\section*{Kaplyanskii stress splitting of an A-to-A line of a trigonal centre}

\subsection*{Conventions and premises}

The axes $x,y,z$ are the cube axes of the crystal. The symmetric stress tensor $\sigma$ and the strain tensor $\varepsilon$ are counted positive in compression. A uniaxial compression of magnitude $P$ along the unit vector $\mathbf m$ is therefore $\sigma_{ij}=P\,m_im_j$. The stress-induced change of the wavenumber $(E_f-E_g)/hc$ of a transition $g\to f$ is denoted by $\Delta$.

A trigonal centre is a point defect whose point group has a single threefold axis, directed along one of the four body diagonals
\begin{equation}
\begin{aligned}
\mathbf n_1&=(1,1,1)/\sqrt3, & \mathbf n_2&=(-1,-1,1)/\sqrt3,\\
\mathbf n_3&=(1,-1,-1)/\sqrt3, & \mathbf n_4&=(-1,1,-1)/\sqrt3 .
\end{aligned}
\label{eq:axes}
\end{equation}
An A level is a nondegenerate level whose state is unchanged by the threefold rotation. Upright letters label representations, and the italic $A_1$, $A_2$ are coupling coefficients. The premises are the following.

\begin{enumerate}
\item The host is cubic. The centres do not interact, are equivalent under the space group of the host, and are subject to the same homogeneous stress.
\item The line is an allowed electric-dipole transition between two A levels.
\item The matrix elements of the stress perturbation are small compared with the separations of these levels from the other levels of the centre. Line positions are taken to first order in stress, and intensities and the optical response of the host to zeroth order.
\item The four diagonals are equally populated, and the centres do not reorient under stress.
\item The light has a fixed linear polarisation at the centres, given by the real unit vector $\mathbf e$.
\end{enumerate}

\subsection*{Statement}

The line of a centre with its axis along $[111]$ shifts by
\begin{equation}
\Delta_1=A_1\operatorname{Tr}\sigma+2A_2\,(\sigma_{xy}+\sigma_{yz}+\sigma_{zx}),
\label{eq:main}
\end{equation}
where $A_1$ and $A_2$ are real constants of the transition. Under uniaxial stress the centres with axis $\mathbf n_k$ give a component with the shift
\begin{equation}
\Delta_k=P\left\{A_1+A_2\left[3(\mathbf n_k\cdot\mathbf m)^2-1\right]\right\}
\label{eq:uni}
\end{equation}
and with the weight
\begin{equation}
w_k=\tfrac34\,(\mathbf n_k\cdot\mathbf e)^2 ,
\label{eq:weight}
\end{equation}
which is its integrated absorption divided by that of the unstressed line. Stress along $[001]$ does not split the line. For $A_2\neq0$, stress along $[110]$ divides the centres in the ratio $2:2$, and stress along $[111]$ divides them in the ratio $1:3$. The shifts and the summed weights of the components are as follows.

\begin{center}
\begin{tabular}{ccccl}
\hline
$\mathbf m$ & axes $k$ & $\Delta/P$ & weight, $\mathbf e\parallel\mathbf m$ & weight, $\mathbf e\perp\mathbf m$\\
\hline
$[001]$ & 1, 2, 3, 4 & $A_1$ & $1$ & $1$\\
\hline
$[110]$ & 1, 2 & $A_1+A_2$ & $1$ & $1/2$ for $[001]$, $0$ for $[1\bar10]$\\
 & 3, 4 & $A_1-A_2$ & $0$ & $1/2$ for $[001]$, $1$ for $[1\bar10]$\\
\hline
$[111]$ & 1 & $A_1+2A_2$ & $3/4$ & $0$\\
 & 2, 3, 4 & $A_1-\tfrac23A_2$ & $1/4$ & $1$\\
\hline
\end{tabular}
\end{center}

\subsection*{Proof}

\paragraph{1. First-order shift.}
To first order in stress the Hamiltonian of a centre with axis $\mathbf n_1$ is
\begin{equation}
H(\sigma)=H_0+\sum_{i,j}V_{ij}\,\sigma_{ij}.
\end{equation}
Here $H_0$ is the full Hamiltonian of the unstressed centre, including its anharmonicity. The operators $V_{ij}$ are Hermitian, and $V_{ij}=V_{ji}$ can be chosen because $\sigma$ is symmetric. Both levels are nondegenerate, so each moves by the expectation value of the perturbation. Subtracting the two level shifts gives
\begin{equation}
\Delta_1=\sum_{i,j}M_{ij}\sigma_{ij}=\operatorname{Tr}(M\sigma),
\qquad
M_{ij}=\frac{\langle f|V_{ij}|f\rangle-\langle g|V_{ij}|g\rangle}{hc}.
\label{eq:linear}
\end{equation}
The tensor $M$ is real and symmetric. A single centre thus retains a single line, and any splitting comes from differences between the orientations.

\paragraph{2. Restriction by the site symmetry.}
Let $R$ be the threefold rotation about $\mathbf n_1$, which permutes the axes as $x\to y\to z\to x$, and let $U$ be the corresponding unitary operator. The rotation maps the centre onto itself, so
\begin{equation}
U H(\sigma)U^{-1}=H(R\sigma R^{T}).
\end{equation}
Since $U$ leaves $|g\rangle$ and $|f\rangle$ unchanged, the stresses $\sigma$ and $R\sigma R^T$ produce the same shift. By \eqref{eq:linear} and the cyclic property of the trace, $\operatorname{Tr}(R^TMR\,\sigma)=\operatorname{Tr}(M\sigma)$ for every symmetric $\sigma$, and hence $R^TMR=M$. The elements of $M$ are therefore invariant under the cyclic permutation of the indices:
\begin{equation}
M_{xx}=M_{yy}=M_{zz}\equiv A_1,\qquad M_{xy}=M_{yz}=M_{zx}\equiv A_2 .
\end{equation}
Each off-diagonal element occurs twice in the sum \eqref{eq:linear}, which proves \eqref{eq:main}, including its factor 2.

Every element of the matrix $\mathbf n_1\mathbf n_1^T$ equals $1/3$, so with the unit matrix $\mathbf 1$,
\begin{equation}
M=(A_1-A_2)\,\mathbf 1+3A_2\,\mathbf n_1\mathbf n_1^T .
\label{eq:tensor}
\end{equation}
Any further operation of a trigonal point group takes $\mathbf n_1$ into $\pm\mathbf n_1$ and leaves \eqref{eq:tensor} unchanged. It therefore imposes no relation between $A_1$ and $A_2$.

For $C_{3v}$ the characters give the same count. If $\chi$ is the character of a vector, a symmetric tensor has the character $[\chi(R)^2+\chi(R^2)]/2$, which is $6$, $0$ and $2$ for the identity, the two rotations and the three reflections. The totally symmetric representation occurs $(6+2\cdot0+3\cdot2)/6=2$ times.

\paragraph{3. The other orientations.}
By premise 1, any other centre is obtained from the first by a space-group operation. Call its point part $Q$. Transforming centre and stress together leaves the energies unchanged, so the new centre has the tensor $QMQ^T$. A cubic operation permutes the body diagonals, so $Q\mathbf n_1=\pm\mathbf n_k$ for some $k$. All four diagonals occur, because every cubic point group contains the twofold rotations about $z$, $x$ and $y$, which carry $\mathbf n_1$ into $\mathbf n_2$, $\mathbf n_3$ and $\mathbf n_4$. From \eqref{eq:tensor},
\begin{equation}
\Delta_k=(A_1-A_2)\operatorname{Tr}\sigma+3A_2\,\mathbf n_k^T\sigma\,\mathbf n_k .
\label{eq:general}
\end{equation}
This is even in $\mathbf n_k$, so centres pointing in opposite senses along one diagonal have the same shift. Inserting \eqref{eq:axes} gives \eqref{eq:main} and
\begin{equation}
\begin{aligned}
\Delta_2&=A_1\operatorname{Tr}\sigma+2A_2(+\sigma_{xy}-\sigma_{yz}-\sigma_{zx}),\\
\Delta_3&=A_1\operatorname{Tr}\sigma+2A_2(-\sigma_{xy}+\sigma_{yz}-\sigma_{zx}),\\
\Delta_4&=A_1\operatorname{Tr}\sigma+2A_2(-\sigma_{xy}-\sigma_{yz}+\sigma_{zx}).
\end{aligned}
\label{eq:signs}
\end{equation}

\paragraph{4. Uniaxial stress.}
For $\sigma_{ij}=Pm_im_j$ one has $\operatorname{Tr}\sigma=P$ and $\mathbf n_k^T\sigma\,\mathbf n_k=P(\mathbf n_k\cdot\mathbf m)^2$, so \eqref{eq:general} becomes \eqref{eq:uni}.

For $\mathbf m=(0,0,1)$ the squared projection is $1/3$ for all four axes, and every centre shifts by $A_1P$.

For $\mathbf m=(1,1,0)/\sqrt2$ it is $2/3$ for $k=1,2$ and $0$ for $k=3,4$. The square bracket in \eqref{eq:uni} is $+1$ or $-1$, and the shifts are $(A_1\pm A_2)P$.

For $\mathbf m=(1,1,1)/\sqrt3$ it is $1$ for $k=1$ and $1/9$ for $k=2,3,4$. The bracket is $2$ or $-2/3$, and the shifts are $(A_1+2A_2)P$ and $(A_1-\tfrac23A_2)P$.

\paragraph{5. Polarised intensities.}
The dipole operator transforms as a vector, and both states are invariant under $U$. The transition moment $\mathbf d$ of the first centre therefore satisfies $R\mathbf d=\mathbf d$. Its three Cartesian components are then equal, so $\mathbf d$ lies along $\mathbf n_1$. By equivalence, a centre on diagonal $k$ has a moment of the same magnitude $d$ along $\mathbf n_k$.

By Fermi's golden rule and premises 3 to 5, the centres on diagonal $k$ absorb in proportion to $d^2(\mathbf n_k\cdot\mathbf e)^2$, with a factor common to all four diagonals. In the sum of the four matrices $\mathbf n_k\mathbf n_k^T$ the off-diagonal elements cancel, leaving
\begin{equation}
\sum_{k=1}^4\mathbf n_k\mathbf n_k^T=\tfrac43\,\mathbf 1,
\qquad
\sum_{k=1}^4(\mathbf n_k\cdot\mathbf e)^2=\tfrac43 .
\label{eq:sum}
\end{equation}
The total absorption is thus independent of polarisation, and division by it gives \eqref{eq:weight} with $\sum_kw_k=1$.

For $[001]$ stress the single component carries the whole weight. For $[110]$ stress, light polarised along $[110]$ has no projection on $\mathbf n_3$ and $\mathbf n_4$, and light polarised along $[1\bar10]$ has none on $\mathbf n_1$ and $\mathbf n_2$. In each case the other pair has weight $1$. Light polarised along $[001]$ gives $w_k=1/4$ for each axis, or $1/2$ for each pair. For $[111]$ stress and $\mathbf e\parallel\mathbf m$, the first axis has $w_1=3/4$ and the other three together have $3\cdot\tfrac34\cdot\tfrac19=\tfrac14$. For any $\mathbf e\perp\mathbf m$, $w_1=0$, and the other three have total weight $1$ by \eqref{eq:sum}. This completes the proof of the table.

\subsection*{Consequences}

The signed separations of the two doublets are
\begin{equation}
S_{110}=2A_2P,\qquad S_{111}=\tfrac83A_2P .
\label{eq:split}
\end{equation}
At equal stress their ratio is $4/3$, whatever the nonzero value of $A_2$. The $[001]$ shift determines $A_1$, and either separation determines $|A_2|$. The sign of $A_2$ follows from the polarisation: under $[111]$ compression, the component that vanishes for $\mathbf e\perp\mathbf m$ is the upper one if $A_2>0$.

In \eqref{eq:main} and \eqref{eq:signs} the signs of each shear component sum to zero over $k$. The mean shift of the four orientations is therefore $A_1\operatorname{Tr}\sigma$. A hydrostatic pressure $p$ has no shear components and shifts the line by $3A_1p$ without splitting it.

\subsection*{Illustration: a model B--H pair in silicon}

Assume that the hydrogen atom lies on the line joining a substitutional boron atom to one of its four silicon neighbours, with site symmetry $C_{3v}$, and that premises 1 to 5 hold. Take the line to be the fundamental of the hydrogen vibration along this axis. The vibrational coordinate and the axial dipole component are both totally symmetric. The ground and first excited levels then belong to $\mathrm A_1$, and the transition is allowed.

Step 2 applies equally to the homogeneous strain of the host, so the shift can be written with two strain coefficients,
\begin{equation}
\Delta_k=b_\parallel\,\varepsilon_\parallel+b_\perp(\operatorname{Tr}\varepsilon-\varepsilon_\parallel),
\qquad
\varepsilon_\parallel=\mathbf n_k^T\varepsilon\,\mathbf n_k .
\label{eq:strain}
\end{equation}
Hooke's law for a cubic crystal reads $\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}(\varepsilon_{yy}+\varepsilon_{zz})$ and $\sigma_{xy}=2C_{44}\varepsilon_{xy}$, with cyclic permutations. Adding the three normal equations gives $\operatorname{Tr}\varepsilon$, and for $k=1$ one has $\varepsilon_\parallel=\tfrac13\operatorname{Tr}\varepsilon+\tfrac23(\varepsilon_{xy}+\varepsilon_{yz}+\varepsilon_{zx})$. Hence
\begin{equation}
\operatorname{Tr}\varepsilon=\frac{\operatorname{Tr}\sigma}{C_{11}+2C_{12}},
\qquad
\varepsilon_\parallel=\frac{\operatorname{Tr}\sigma}{3(C_{11}+2C_{12})}+\frac{\sigma_{xy}+\sigma_{yz}+\sigma_{zx}}{3C_{44}} .
\end{equation}
Substitution in \eqref{eq:strain} and comparison with \eqref{eq:main} yield
\begin{equation}
A_1=\frac{b_\parallel+2b_\perp}{3(C_{11}+2C_{12})},
\qquad
A_2=\frac{b_\parallel-b_\perp}{6C_{44}} .
\label{eq:coeff}
\end{equation}

The compiled elastic constants of silicon (Oses 2018) are $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $C_{44}=79.51$~GPa. For the defect we assume the model parameters $b_\parallel=5000$~cm$^{-1}$ and $b_\perp=-500$~cm$^{-1}$, so the results below belong to the model. Equation \eqref{eq:coeff} gives $A_1=4.54$~cm$^{-1}$/GPa and $A_2=11.5$~cm$^{-1}$/GPa. A compression of $P=0.2$~GPa produces the following components.

\begin{center}
\begin{tabular}{cccc}
\hline
$\mathbf m$ & axes $k$ & $\Delta$ (cm$^{-1}$) & weight, $\mathbf e\parallel\mathbf m$\\
\hline
$[001]$ & 1, 2, 3, 4 & $0.91$ & $1$\\
$[110]$ & 1, 2 & $3.21$ & $1$\\
$[110]$ & 3, 4 & $-1.40$ & $0$\\
$[111]$ & 1 & $5.52$ & $3/4$\\
$[111]$ & 2, 3, 4 & $-0.63$ & $1/4$\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:split} the separations are $S_{110}=4.61$~cm$^{-1}$ and $S_{111}=6.15$~cm$^{-1}$. Since $A_2>\tfrac32A_1>0$ in this model, each doublet has one component above and one below the unstressed line. Under $[111]$ compression the upper component comes from the quarter of the pairs that are aligned with the stress. It carries three quarters of the absorption for light polarised along the stress and vanishes for light polarised perpendicular to it.

The single line of $[001]$ stress opens into three branches as the stress is tilted, and these merge into the $1:3$ doublet at $[111]$ and the $2:2$ doublet at $[110]$. The figure shows the model shifts from \eqref{eq:uni} at $P=0.2$~GPa for $\mathbf m$ in the $(1\bar10)$ plane, at an angle $\theta$ from $[001]$. The branch of axis 1 peaks at $5.52$~cm$^{-1}$ where the stress lies along that axis, while the mean over the four axes stays at $A_1P$ for every direction.

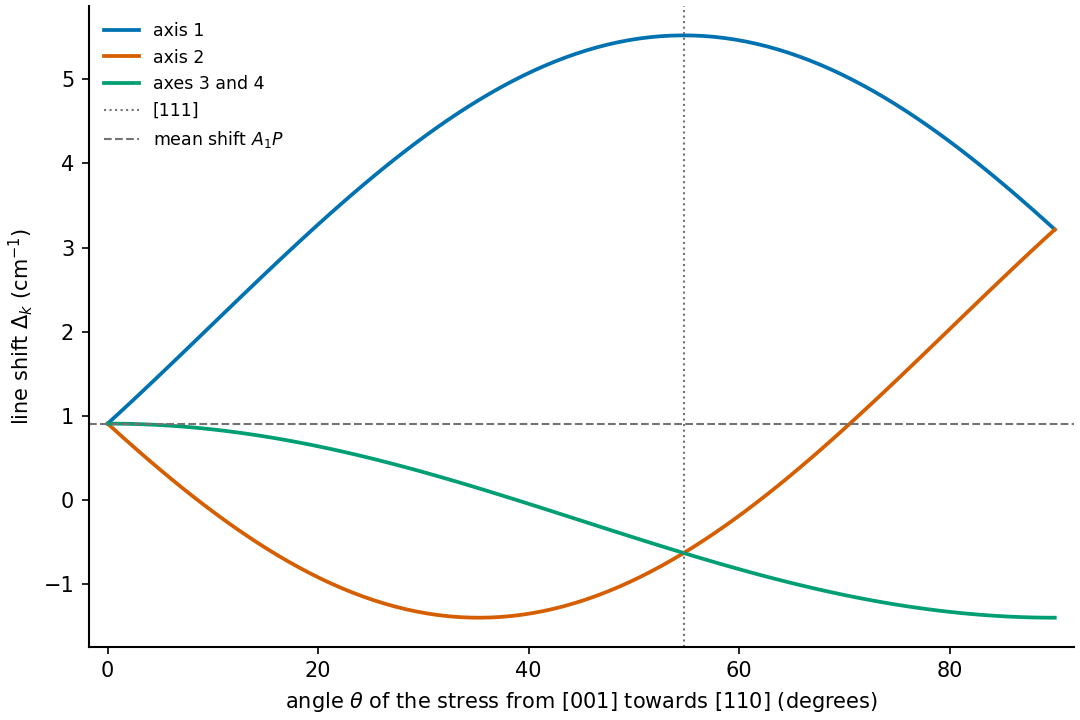

